How much more steeply does interstitial transport rise with temperature than ordinary dopant diffusion? In this model of an implanted dopant resembling indium in silicon, dissolving clusters keep the interstitial supersaturation $S$ high until their store has drained to the surface. The energy difference can be recovered from two ways of emptying the same store.

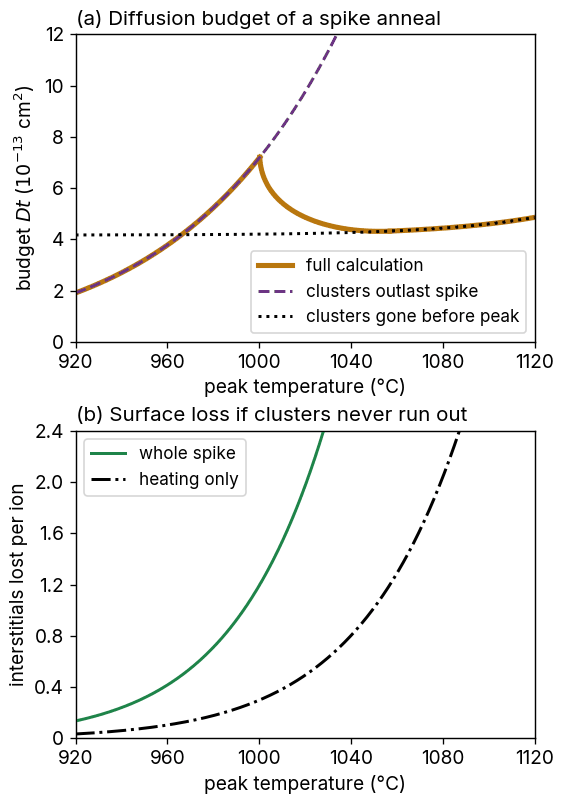

The kink in (a), at $T_1=1000$ °C, marks the spike that only just empties the clusters. Its budget is $B_1=7.2\pm0.1$, in the units of the axis.

Now go down to (b). Find the height of the green curve at $T_1$, then move horizontally to the dash-dotted curve. The temperature there, $T_2$, is the peak at which heating alone drains the same store. For any hotter peak, the transient is over before the top and contributes a fixed budget. The flat left end of the dotted line in (a) gives that contribution, since ordinary diffusion adds almost nothing there: $B_2=4.2\pm0.1$.

While clusters remain, dopant diffusion scales as $S\,e^{-E_D/k_BT}$ and surface loss, for $S\gg1$, as $S\,e^{-E_I/k_BT}$. Here $E_D$ and $E_I$ are the activation energies of equilibrium dopant diffusion and interstitial transport, and $k_B$ is Boltzmann's constant. In the budget per interstitial lost, $S$ cancels, and so, nearly, do the ramp factors. Equal losses therefore give

$$E_I-E_D\approx\frac{k_B\ln(B_1/B_2)}{1/T_1-1/T_2},$$

with temperatures in kelvin. The logarithm is 0.54; with your $T_2$, the result should be close to **1.4 eV**.

Reading $T_2-T_1$ to ±3 °C contributes about 0.07 eV, and the two budgets together contribute about as much, so the reading uncertainty is ±0.1 eV. The model's inputs, 4.98 and 3.59 eV, differ by 1.39 eV.

The positive sign explains the fall of the orange curve beyond the kink: a hotter spike drains the same store with less dopant motion per interstitial lost. The clusters' binding energy sets $S$, so it drops out of this estimate.

The calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
